# Why does an s electron have a hyperfine coupling, and what does a crystal cage do to it?

## Question

The field of a nuclear dipole averages to zero over every sphere centred on the nucleus, so I would expect no hyperfine coupling for an s electron. Yet its spin Hamiltonian contains a term $a\,\mathbf S\cdot\mathbf I$ with $a\propto|\psi(0)|^2$. Where does this term come from, numerical factor included? How large is it for hydrogen, and how could I estimate its change for an H atom trapped at an interstitial site of CaF₂?

## Answer

Your spherical average leaves out the origin, where the dipole field has a delta-function part. That part produces the coupling, as the following problems show.

**Conventions and premises.** Units are SI, and the spins $\mathbf S$ and $\mathbf I$ are dimensionless, so $a$ is an energy. The electron moment is $-g_e\mu_B\mathbf S$ with $g_e>0$, and the nuclear moment is $\mathbf m=g_N\mu_N\mathbf I$. The electron moves nonrelativistically, the nucleus is a point, and the interaction is taken to first order in $\mathbf m$.

### Problem 1. The dipole field, origin included

*Find the field of a point dipole $\mathbf m$ in a form that can be integrated through $r=0$.*

**Solution.** The vector potential is $\mathbf A=(\mu_0/4\pi)\nabla\times(\mathbf m\,\phi)$ with $\phi=1/r$. Replace $\phi$ by the smooth function $(r^2+s^2)^{-1/2}$ and let $s\to0$ at the end. Taking the curl gives

$$\mathbf B=\frac{\mu_0}{4\pi}\left[\nabla(\mathbf m\cdot\nabla\phi)-\mathbf m\,\nabla^2\phi\right].$$

The second derivatives of a radial function split into a traceless part and a trace,

$$\partial_i\partial_j\phi=\left(\phi''-\frac{\phi'}{r}\right)\left(\hat r_i\hat r_j-\frac{\delta_{ij}}{3}\right)+\frac{\delta_{ij}}{3}\nabla^2\phi ,$$

where $\hat{\mathbf r}=\mathbf r/r$ and, for our $\phi$,

$$\phi''-\frac{\phi'}{r}=\frac{3r^2}{(r^2+s^2)^{5/2}},\qquad -\nabla^2\phi=\frac{3s^2}{(r^2+s^2)^{5/2}}\equiv4\pi\,\delta_s(r).$$

The two Laplacian terms in $\mathbf B$ combine with the weight $\tfrac13-1=-\tfrac23$, so

$$\mathbf B=\frac{\mu_0}{4\pi}\,\frac{r^2\left[3\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf m)-\mathbf m\right]}{(r^2+s^2)^{5/2}}+\frac{2\mu_0}{3}\,\mathbf m\,\delta_s(r).$$

The integral of $\delta_s$ over a ball of radius $r$ is $r^3/(r^2+s^2)^{3/2}$, which tends to 1 for any fixed $r>0$ as $s\to0$. Hence $\delta_s\to\delta^3(\mathbf r)$ and

$$\mathbf B=\frac{\mu_0}{4\pi}\,\frac{3\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf m)-\mathbf m}{r^3}+\frac{2\mu_0}{3}\,\mathbf m\,\delta^3(\mathbf r),$$

with the rule that the first term is integrated over angles before it is integrated over $r$.

### Problem 2. The spin Hamiltonian

*Average the electron–nucleus interaction over a normalised s orbital $\psi(r)$. Find the zero-field levels for $I=\tfrac12$.*

**Solution.** The orbital coupling $\mathbf A\cdot\mathbf p$ is proportional to $\mathbf m\cdot\mathbf L$ and vanishes on an s state. The electron spin contributes $g_e\mu_B\,\mathbf S\cdot\mathbf B$.

For a spherical density the angular average of $\hat r_i\hat r_j$ is $\delta_{ij}/3$. The first term of $\mathbf B$ therefore averages to zero at every $r$, which is the cancellation you noticed. The second term picks out the density at the nucleus and leaves the Fermi contact Hamiltonian

$$\boxed{H=a\,\mathbf S\cdot\mathbf I,\qquad a=\frac{2\mu_0}{3}\,g_e\mu_B\,g_N\mu_N\,|\psi(0)|^2 .}$$

With $\mathbf F=\mathbf S+\mathbf I$ and $I=\tfrac12$ we have $\mathbf S\cdot\mathbf I=\tfrac12\left[F(F+1)-\tfrac32\right]$. The triplet lies at $a/4$ and the singlet at $-3a/4$. The zero-field splitting is thus $|a|$, and the singlet is the lower level when $g_N>0$.

### Problem 3. The density at the nucleus

*Find $|\psi(0)|^2$ for a hydrogenic $ns$ state, with nuclear charge $Ze$ and nuclear mass $M$.*

**Solution.** The relative motion has the reduced mass $m_r=m_e/(1+m_e/M)$, so its unit of length is

$$b=\frac{4\pi\varepsilon_0\hbar^2}{m_re^2}=a_0\left(1+\frac{m_e}{M}\right),$$

where $a_0$ is the Bohr radius. The bound s solutions of the Coulomb problem are

$$\psi=C\,e^{-y/2}L^1_{n-1}(y),\qquad y=\frac{2Zr}{nb}.$$

The associated Laguerre polynomials obey $L^1_{n-1}(0)=n$ and $\int_0^\infty y^2e^{-y}\,[L^1_{n-1}(y)]^2\,dy=2n^2$. Normalisation then requires $4\pi C^2(nb/2Z)^3\,2n^2=1$. Since $|\psi(0)|^2=C^2n^2$,

$$|\psi(0)|^2=\frac{Z^3}{\pi n^3b^3}=\frac{Z^3}{\pi n^3a_0^3}\left(1+\frac{m_e}{M}\right)^{-3}.$$

### Problem 4. Free hydrogen

*Evaluate the 1s coupling, given the proton's $g_N$ = 5.585695 and $g_e$ = 2.002319.*

**Solution.** Insert $\mu_B=e\hbar/2m_e$, $\mu_N=e\hbar/2m_p$, $a_0=\hbar/\alpha m_ec$ and $\mu_0e^2/4\pi=\alpha\hbar/c$, where $\alpha$ is the fine-structure constant. Problems 2 and 3 then give

$$a=a_\infty\,\frac{Z^3}{n^3}\left(1+\frac{m_e}{M}\right)^{-3},\qquad a_\infty=\frac23\,g_eg_N\,\frac{m_e}{m_p}\,\alpha^4m_ec^2 .$$

The magneton $\mu_B$ keeps the mass $m_e$, because it describes the electron's intrinsic moment and not the relative motion.

For $Z=n=1$ and infinite nuclear mass at fixed nuclear moment, the coupling is $a_\infty/h$ = 1422.8 MHz. With $M=m_p$ the reduced-mass factor is 0.998368, and the coupling $a_{\mathrm H}$ of the free atom is

$a_{\mathrm H}/h$ = **1420.5 MHz**.

### Problem 5. Reading the coupling from a spectrum

*For $I=\tfrac12$, $g_N>0$ and a static field $B_0$ along $z$, find the two transitions that become electron-spin flips at high field.*

**Solution.** With $E_e=g_e\mu_BB_0$ and $E_N=g_N\mu_NB_0$,

$$H=E_eS_z-E_NI_z+a\,\mathbf S\cdot\mathbf I .$$

Label the states by the signs of $m_S$ and $m_I$, in that order. The states $|{+}{+}\rangle$ and $|{-}{-}\rangle$ are eigenstates with energies $a/4\pm(E_e-E_N)/2$. The states $|{+}{-}\rangle$ and $|{-}{+}\rangle$ have diagonal elements $-a/4\pm(E_e+E_N)/2$ and are coupled by $a/2$. Their block has the eigenvalues

$$-\frac a4\pm\frac D2,\qquad D=\sqrt{(E_e+E_N)^2+a^2}.$$

At high field the upper eigenstate tends to $|{+}{-}\rangle$ and the lower one to $|{-}{+}\rangle$. The electron flips at $m_I=\pm\tfrac12$ therefore have the frequencies

$$hf_\pm=\tfrac12\left(E_e-E_N+D\pm a\right).$$

At fixed field their separation is $f_+-f_-=a/h$, whatever the value of $B_0$.

### Problem 6. Hydrogen in a spherical cage

*Let the wavefunction vanish on a hard wall at electron–proton distance $R$, with the Coulomb potential unchanged inside. Find the ground-state coupling and the sign of its shift.*

**Solution.** Put $x=r/b$ and $\rho=R/b$, and write the energy as $\epsilon\,\hbar^2/m_rb^2$. With $\psi=\psi(0)\,u(x)/x$, the radial equation and its conditions are

$$u''+2\left(\epsilon+\frac1x\right)u=0,\qquad u(0)=0,\quad u'(0)=1,\quad u(\rho)=0 .$$

Normalisation reads $4\pi b^3|\psi(0)|^2\int_0^\rho u^2dx=1$. The state is still an s state, so Problem 2 applies. Dividing by the free density $1/\pi b^3$ gives

$$\frac{a}{a_{\mathrm H}}=\left(4\int_0^\rho u^2\,dx\right)^{-1}.$$

*Sign of the shift.* The free solution is $u_0=xe^{-x}$, with $\epsilon=-\tfrac12$ and $\int_0^\infty u_0^2\,dx=\tfrac14$. The two radial equations show that $W=u'u_0-uu_0'$ obeys

$$W'=-(2\epsilon+1)\,u\,u_0 .$$

The ground state is positive inside the cage, so $W'$ keeps one sign. Because $W(0)=0$ and $W(\rho)=u'(\rho)u_0(\rho)<0$, that sign is negative, and $W<0$ throughout the interior.

It follows that $(u/u_0)'=W/u_0^2<0$. The ratio $u/u_0$ starts at 1 and falls, so $\int_0^\rho u^2dx<\tfrac14$. **The hard wall raises $a$ for every finite $R$.**

*Size of the shift.* For negative energy set $\epsilon=-1/(2\nu^2)$. The substitution $u=xe^{-x/\nu}w(2x/\nu)$ turns the radial equation into Kummer's equation for $w$, whose regular solution gives

$$u=x\,e^{-x/\nu}\,{}_1F_1\!\left(1-\nu;\,2;\,\frac{2x}{\nu}\right).$$

The wall fixes $\nu$ through

$${}_1F_1\!\left(1-\nu;\,2;\,\frac{2\rho}{\nu}\right)=0 .$$

For $1<\nu<2$ every term of the series of ${}_1F_1$ after the leading 1 is negative, so the function has a single positive zero. A root $\nu$ in this interval thus belongs to a state without an interior node, which is the ground state.

### Problem 7. Interstitial hydrogen in CaF₂

*Model the empty cube-centre site of the fluorite lattice as such a cage. Use the lattice constant $d$ = 5.466 Å (compiled value, Råsander 2015). Find the coupling and the two lines at $B_0$ = 0.34 T.*

**Solution.** In the fluorite structure the cations form a face-centred cubic lattice, and the anions form a simple cubic lattice of spacing $d/2$. Alternate anion cubes have an empty centre. A proton placed there has eight fluorine neighbours at half the cube's body diagonal,

$$r_F=\frac{\sqrt3}{4}\,d ,$$

which is 2.367 Å.

The model replaces the whole crystal by a hard wall at $R=\lambda r_F$. It keeps the free-electron $g_e$ and contains no coupling to the fluorine spins. The factor $\lambda$ is an assumed parameter: we take $\lambda$ = 1.0, which puts the wall at the fluorine nuclei, and three further assumed values to show the dependence on it.

For each radius, solve the wall condition for $\nu$ and then integrate $u^2$:

| $\lambda$ | $R$ (Å) | $\rho$ | $\nu$ | $a/h$ (MHz) | $a/a_{\mathrm H}-1$ (%) |
|---|---|---|---|---|---|
| 0.9 | 2.13 | 4.02 | 1.0166 | 1581 | 11.3 |
| 1.0 | 2.37 | 4.47 | 1.0083 | 1513 | 6.5 |
| 1.1 | 2.60 | 4.92 | 1.0041 | 1472 | 3.7 |
| 1.2 | 2.84 | 5.36 | 1.0020 | 1449 | 2.0 |

All four roots lie between 1 and 2, so they describe ground states. The shift is positive and falls from row to row as the wall recedes. Because these values rest on the assumed wall, they are properties of the model and not of CaF₂ itself.

The plot below shows the coupling $a/h$ against the wall radius $\lambda=R/r_F$ at fixed $r_F$ = 2.367 Å, with the four rows of the table marked as points. The curve rises steeply as the cage shrinks, so the estimate depends strongly on where the wall is placed. As the wall recedes, the coupling approaches the free-atom value of 1420.5 MHz from above, in agreement with the sign found in Problem 6.

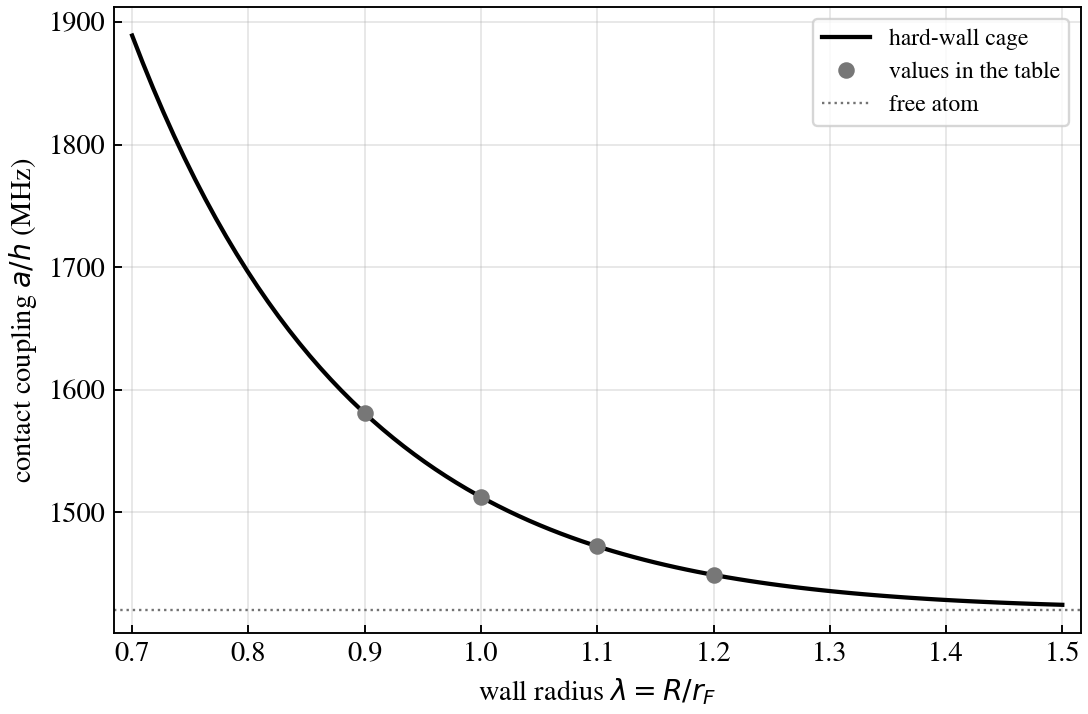

For $\lambda$ = 1.0, Problem 5 puts the lines at $f_-$ = 8.832 GHz and $f_+$ = 10.344 GHz. Their separation is the contact coupling of the caged atom, **$a/h$ = 1513 MHz**, which is 6.5 % above the free-atom value of 1420.5 MHz.